# Rotation averaging of exponential depletion

## 1. Premises

Gas flows in the $x$ direction through a channel of height $H$ and width $W$. The floor is reactive for $x \ge 0$. A wafer of radius $R$ lies flush in the floor with its centre at $x_0$, where $x_0 \ge R$ and $2R \le W$, so that the whole wafer is in the reactive zone. The model has four premises.

1. **Flow.** The flow is steady, at constant temperature and pressure, with a uniform velocity $u$. The reactant is dilute, and its consumption leaves $u$ unchanged.
2. **Transport.** The reactant's number density $c$ is uniform over each cross-section. It is carried along $x$ by the flow, with no axial diffusion, and $c(0)=c_0$.
3. **Surface reaction.** The wafer and the floor around it consume $kc$ molecules per unit area and time, with one constant $k$. The ceiling and side walls are inert. Each consumed molecule adds one atom to a film of fixed atomic density $n_s$, and the atom stays where it is deposited.
4. **Rotation.** The wafer spins about its centre at a constant angular velocity $\Omega$, with period $\tau=2\pi/\Omega$. Neither the spin nor the growing film changes the flow or $c(x)$. Each point of the wafer grows at the rate that belongs to its current position.

Growth rates are film thickness per unit time. An overbar marks the time average over one turn at a point fixed on the wafer.

## 2. The growth rate along the channel

> **Predict.** Each stretch of floor removes reactant in proportion to what reaches it. What function of $x$ results, and which length can be formed from $u$, $H$ and $k$?

Take the slice of channel between $x$ and $x+dx$. Reactant enters at the rate $uHWc(x)$, leaves at the rate $uHWc(x+dx)$, and is consumed on the floor at the rate $kc(x)\,W\,dx$. In the steady state the three balance, so

$$uH\,\frac{dc}{dx}=-kc .$$

Separating the variables and using $c(0)=c_0$ gives

$$c(x)=c_0\,e^{-x/l},\qquad l=\frac{uH}{k}. \tag{1}$$

The depletion length $l$ is the distance over which the concentration falls by a factor $e$. Faster flow lengthens it and a faster surface reaction shortens it.

By premise 3 the film gains $kc$ atoms per unit area and time. Division by $n_s$ turns this into a growth rate:

$$G(x)=G_0\,e^{-x/l},\qquad G_0=\frac{kc_0}{n_s}. \tag{2}$$

Define the rate at the wafer centre and the dimensionless radius of the wafer by

$$G_c=G_0\,e^{-x_0/l},\qquad a=\frac{R}{l}.$$

On a wafer at rest, the upstream edge grows at $G_c e^{a}$ and the downstream edge at $G_c e^{-a}$. The difference, relative to the centre rate, is

$$S=e^{a}-e^{-a}=2\sinh a . \tag{3}$$

For $a\ll1$ this spread is $2a$ to leading order, so it is of first order in $R/l$.

## 3. Following one point around

> **Predict.** A point at radius $r$ spends half of each turn upstream of the centre and half downstream. Is its average rate smaller than $G_c$, equal to it, or larger?

Measure the polar angle $\theta$ from the downstream direction. A point that starts at $\theta_0$ has

$$\theta(t)=\theta_0+\Omega t,\qquad x(t)=x_0+r\cos\theta(t).$$

By premise 4 its rate is Eq. (2) evaluated at $x(t)$. The exponential of a sum factorises, so with $z=r/l$,

$$G(t)=G_c\,e^{-z\cos\theta(t)} .$$

Average over one period and change the variable from $t$ to $\theta$, using $dt=d\theta/\Omega$ and $\Omega\tau=2\pi$:

$$\bar G=\frac1\tau\int_0^\tau G(t)\,dt=\frac{G_c}{2\pi}\int_{\theta_0}^{\theta_0+2\pi}e^{-z\cos\theta}\,d\theta .$$

The integrand has period $2\pi$, so the integral over a full period does not depend on where it starts. All points at one radius therefore have the same average,

$$\bar G(r)=\frac{G_c}{2\pi}\int_0^{2\pi}e^{-z\cos\theta}\,d\theta . \tag{4}$$

The prediction can be settled before the integral is done. Pair each angle $\theta$ with the opposite angle $\theta+\pi$, at which the cosine has the opposite sign. The mean rate of the pair is

$$\tfrac12G_c\left(e^{-z\cos\theta}+e^{z\cos\theta}\right)=G_c\cosh(z\cos\theta)\ge G_c .$$

For $r>0$ the inequality is strict wherever $\cos\theta\neq0$. The upstream gain outweighs the downstream loss, and **every point off the axis grows faster on average than the centre**.

## 4. Evaluating the average

> **Predict.** Expand the exponential in Eq. (4) in powers of $z$. Which powers survive the integration, and what is the coefficient of the first one after the constant?

The expansion is

$$e^{-z\cos\theta}=\sum_{p=0}^\infty\frac{(-z)^p}{p!}\cos^p\theta .$$

Each term is bounded in magnitude by $z^p/p!$, and these bounds have the finite sum $e^z$. By the Weierstrass test the series converges uniformly in $\theta$, so it may be integrated term by term.

To average $\cos^p\theta$, write the cosine as $(e^{i\theta}+e^{-i\theta})/2$ and apply the binomial theorem:

$$\cos^p\theta=\frac1{2^p}\sum_{j=0}^p\binom pj e^{i(p-2j)\theta}.$$

The average of $e^{i(p-2j)\theta}$ over a turn is 1 if $p=2j$ and 0 otherwise. For odd $p$ no term meets this condition, and the average vanishes. For even $p=2m$ the single term $j=m$ remains:

$$\frac1{2\pi}\int_0^{2\pi}\cos^{2m}\theta\,d\theta=\frac1{4^m}\binom{2m}{m}=\frac{(2m)!}{4^m\,(m!)^2}.$$

When this is inserted in the series, $(2m)!$ cancels against the factorial of the exponential:

$$\frac1{2\pi}\int_0^{2\pi}e^{-z\cos\theta}\,d\theta=\sum_{m=0}^\infty\frac{(z/2)^{2m}}{(m!)^2}=I_0(z). \tag{5}$$

This series defines $I_0$, the modified Bessel function of the first kind of order zero. Equations (4) and (5) give the main result:

$$\boxed{\;\bar G(r)=G_0\,e^{-x_0/l}\,I_0\!\left(\frac rl\right)\;} \tag{6}$$

It holds under premises 1 to 4 for any value of $R/l$. The first three premises served to produce Eq. (2), so the result also holds for any other rate of that form to which premise 4 applies.

> **Predict.** Does moving the wafer downstream change the shape of the averaged profile? Does spinning it faster?

Neither does. The position $x_0$ appears in the prefactor and cancels from the ratio $\bar G(r)/\bar G(0)=I_0(r/l)$. The angular velocity dropped out when time was replaced by angle.

## 5. The excess of the edge over the centre

Every term of Eq. (5) after the first is positive and increases with $z$. The averaged rate thus rises monotonically from its minimum $G_c$ at the centre to its maximum at the edge. Define the relative excess of edge over centre as

$$\varepsilon=\frac{\bar G(R)-\bar G(0)}{\bar G(0)}=I_0(a)-1=\frac{a^2}{4}+\frac{a^4}{64}+\cdots \tag{7}$$

Its leading term is

$$\boxed{\;\varepsilon\approx\frac{R^2}{4l^2}\qquad(R\ll l)\;} \tag{8}$$

The factor $1/4$ is the product of the $1/2$ in the quadratic term of the exponential and the average $1/2$ of $\cos^2\theta$.

> **Predict.** Does Eq. (8) lie above or below the full excess? Can a geometric series bound the difference?

It lies below, because all the omitted terms are positive. For an upper bound, note that in the series for $I_0(a)$ the ratio of term $m+1$ to term $m$ is $a^2/[4(m+1)^2]$. For $m\ge1$ this ratio is at most $a^2/16$. The series in Eq. (7) is therefore bounded by a geometric series with first term $a^2/4$ and ratio $a^2/16$, which converges for $a<4$:

$$\frac{a^2}{4}\le\varepsilon\le\frac{a^2/4}{1-a^2/16}. \tag{9}$$

Rearranging the right-hand inequality gives $(\varepsilon-a^2/4)/\varepsilon\le a^2/16$. Equation (8) falls short of the full excess by at most the fraction $a^2/16$.

Comparison with the wafer at rest, Eq. (3), gives

$$\frac{\varepsilon}{S}\approx\frac{a^2/4}{2a}=\frac a8\qquad(a\ll1).$$

Rotation removes the term linear in $R/l$, which comes from the slope of $G(x)$. The leading term that remains comes from its curvature.

The spread $S$ at rest is compared with the excess $\varepsilon$ under rotation and its estimate $a^2/4$ in the figure, as functions of $a=R/l$ on logarithmic axes. For small $a$ the curves for $S$ and $\varepsilon$ have slopes 1 and 2, so rotation helps more the weaker the depletion: at $a$ = 0.1 it reduces a spread of 20.0 % to an excess of 0.250 %. The estimate follows the full excess closely up to $a=1$, where it is 6.0 % too low, and falls increasingly short beyond that.

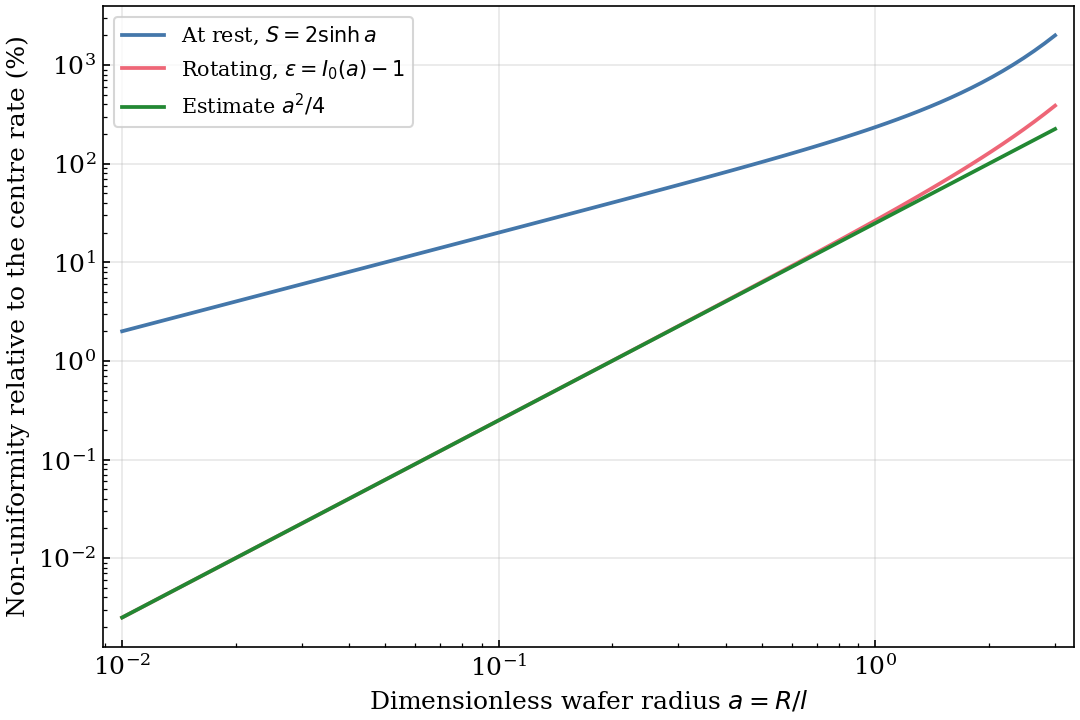

## 6. A run that ends in mid-turn

> **Predict.** After a whole number of turns the thickness is $\bar Gt$. How does the effect of a final, incomplete turn depend on the number of completed turns?

Let the growth time be $t=(N+f)\tau$, with $N\ge1$ whole turns and $0\le f<1$. The whole turns contribute $N\tau\bar G$ to the thickness $d$. The difference $d-\bar Gt$ is then the integral of $G-\bar G$ over the remaining time $f\tau$.

Both $G$ and $\bar G$ lie between $G_ce^{-z}$ and $G_ce^{z}$, so $|G-\bar G|\le2G_c\sinh z$. Dividing by $\bar Gt$ and using $\bar G\ge G_c$ gives

$$\frac{|d-\bar Gt|}{\bar Gt}\le\frac{2f\sinh z}{N+f}\le\frac{2\sinh a}{N+1}. \tag{10}$$

The last step uses $z\le a$ and $f(N+1)\le N+f$. Equation (6) thus gives the thickness after whole turns, and for any other stopping time it does so with a relative error whose bound falls as $1/(N+1)$.

## 7. Flow demand and scale-up

Suppose the excess must not exceed a tolerance $\varepsilon_*$. The lower bound in Eq. (9) makes $l\ge R/(2\sqrt{\varepsilon_*})$ necessary. Requiring the upper bound to be at most $\varepsilon_*$ gives $a^2\le16\varepsilon_*/(4+\varepsilon_*)$, and so the sufficient condition

$$l\ge\frac R2\sqrt{\frac1{\varepsilon_*}+\frac14}.$$

By Eq. (1), the volume flow $Q=uHW$ equals $kWl$. At fixed $k$ and $W$, a longer depletion length therefore takes a proportionally larger flow.

> **Predict.** In the limit $a\ll1$, doubling the flow divides $\varepsilon$ by four. What happens to the fraction of the supplied reactant that ends up on the wafer?

Call this fraction $\eta$. The supply is $Qc_0$, and the wafer takes up $n_s\bar G(r)$ per unit area. Integrating Eq. (5) over the disc term by term gives

$$\int_0^R I_0(r/l)\,2\pi r\,dr=\pi R^2\sum_{m=0}^\infty\frac{(a/2)^{2m}}{m!\,(m+1)!}=2\pi Rl\,I_1(a),$$

where $I_1(a)=\sum_{m\ge0}(a/2)^{2m+1}/[m!\,(m+1)!]$ is the modified Bessel function of order one. Multiply by $n_sG_c=kc_0e^{-x_0/l}$ and divide by $Qc_0=kWlc_0$:

$$\eta=\frac{2\pi R}{W}\,e^{-x_0/l}\,I_1(a). \tag{11}$$

For $a\ll1$ at fixed $x_0/R$, the exponential tends to 1 and $I_1(a)\approx a/2\approx\sqrt\varepsilon$. Hence $\eta\approx(2\pi R/W)\sqrt\varepsilon$. In this limit, dividing the excess by four halves the fraction used.

Now enlarge $R$, $W$ and $x_0$ by a common factor $s$ at fixed $k$ and $c_0$. Keeping $a$ fixed requires $l$ to grow by $s$, and so $Q=kWl$ must grow by $s^2$. The values of $G_c$, $\varepsilon$ and $\eta$ are then all preserved, with a flow proportional to the wafer area.

## 8. Two reactants and the alloy composition

For SiGe growth, let dichlorosilane supply the silicon and germane the germanium. Add a fifth premise: each reactant obeys premises 1 to 4 independently, with its own constants $k$ and $c_0$, and $n_s$ does not depend on composition. There are then two depletion lengths, $l_{\rm Si}$ and $l_{\rm Ge}$, and two partial rates that add. Each partial rate follows Eq. (6) and has its own excess, $\varepsilon_{\rm Si}$ or $\varepsilon_{\rm Ge}$.

> **Predict.** To find the germanium fraction of the film, should you average the instantaneous fraction over time, or average the two rates first?

The fraction is a count of germanium atoms divided by a count of all atoms. Each count is the time integral of a rate, so the rates are averaged first. Over whole turns,

$$y(r)=\frac{\bar G_{\rm Ge}(r)}{\bar G_{\rm Si}(r)+\bar G_{\rm Ge}(r)} .$$

Write $y_c=y(0)$. In units of the total rate at the centre, the partial rates at the edge are $(1-y_c)(1+\varepsilon_{\rm Si})$ and $y_c(1+\varepsilon_{\rm Ge})$. Their sum is $1+\varepsilon_{\rm tot}$, where the thickness excess is

$$\varepsilon_{\rm tot}=(1-y_c)\,\varepsilon_{\rm Si}+y_c\,\varepsilon_{\rm Ge}. \tag{12}$$

The edge fraction is $y(R)=y_c(1+\varepsilon_{\rm Ge})/(1+\varepsilon_{\rm tot})$. Subtracting $y_c$ and using $\varepsilon_{\rm Ge}-\varepsilon_{\rm tot}=(1-y_c)(\varepsilon_{\rm Ge}-\varepsilon_{\rm Si})$ gives

$$y(R)-y_c=\frac{y_c(1-y_c)(\varepsilon_{\rm Ge}-\varepsilon_{\rm Si})}{1+\varepsilon_{\rm tot}}\approx y_c(1-y_c)\,\frac{R^2}{4}\left(\frac1{l_{\rm Ge}^2}-\frac1{l_{\rm Si}^2}\right). \tag{13}$$

The second form applies when $R$ is much less than both lengths. The first shows that the edge is enriched in the element whose reactant has the shorter depletion length.

The instantaneous fraction $y_i$ follows from the ratio of the two unaveraged rates:

$$\frac{y_i}{1-y_i}=\frac{y_c}{1-y_c}\exp\!\left[-r\cos\theta\left(\frac1{l_{\rm Ge}}-\frac1{l_{\rm Si}}\right)\right]. \tag{14}$$

Since atoms stay where they are deposited, unequal depletion lengths make the composition oscillate with depth at any $r>0$. The period is the thickness grown in one turn.

## 9. Numerical illustration: a model SiGe reactor

Take a wafer of radius 150 mm centred at $x_0$ = 200 mm, in a channel of height 10 mm and width 400 mm. The gas moves at 0.5 m/s at a temperature $T$ = 950 K. The inlet partial pressures are 100 Pa of dichlorosilane and 5 Pa of germane. For an ideal gas, $c_0$ is the partial pressure divided by $k_BT$, with $k_B$ the Boltzmann constant. The run lasts 30 whole turns of 10 s each.

The assumed rate constants are 1 mm/s for dichlorosilane and 10 mm/s for germane. The assumed film density is 5.0 × 10²² atoms per cm³. All results below are those of this model.

| Quantity | Si, from dichlorosilane | Ge, from germane |
|---|---|---|
| $l$ (mm), Eq. (1) | 5000 | 500 |
| $a=R/l$ | 0.0300 | 0.300 |
| $G_0$ (nm/s), Eq. (2) | 0.152 | 0.0762 |
| $G_c$ (nm/s) | 0.147 | 0.0511 |
| Spread at rest $S$ (%), Eq. (3) | 6.00 | 60.9 |
| Excess $\varepsilon$ (%), Eq. (7) | 0.02250 | 2.263 |
| Estimate $a^2/4$ (%), Eq. (8) | 0.02250 | 2.250 |
| Fraction used $\eta$ (%), Eq. (11) | 3.40 | 24.0 |

For germane, the quadratic estimate falls short of the full excess by 0.561 % of its value, within the bound $a^2/16$ = 0.562 %.

> **Predict.** Germanium makes up 25.9 % of the atoms at the centre. Which element contributes more to the thickness excess?

Germanium does, because each excess scales to leading order as $1/l^2$. Equation (12) gives a thickness excess of 0.602 %, of which the germanium term supplies 97.2 %. The film is 59.28 nm thick at the centre and 59.64 nm thick at the edge. At rest, the thickness spread would be $(1-y_c)S_{\rm Si}+y_cS_{\rm Ge}$ = 20.2 %, which is 33.6 times the excess with rotation.

By Eq. (14) with $r=R$, a wafer at rest would have a germanium fraction of 31.4 % at the upstream edge and 21.0 % at the downstream edge. On the spinning wafer the edge composition swings between these two values with a depth period of 1.99 nm. Averaged over the film, the germanium fraction rises from 25.86 % at the centre to 26.29 % at the edge, a difference by Eq. (13) of 0.427 percentage points.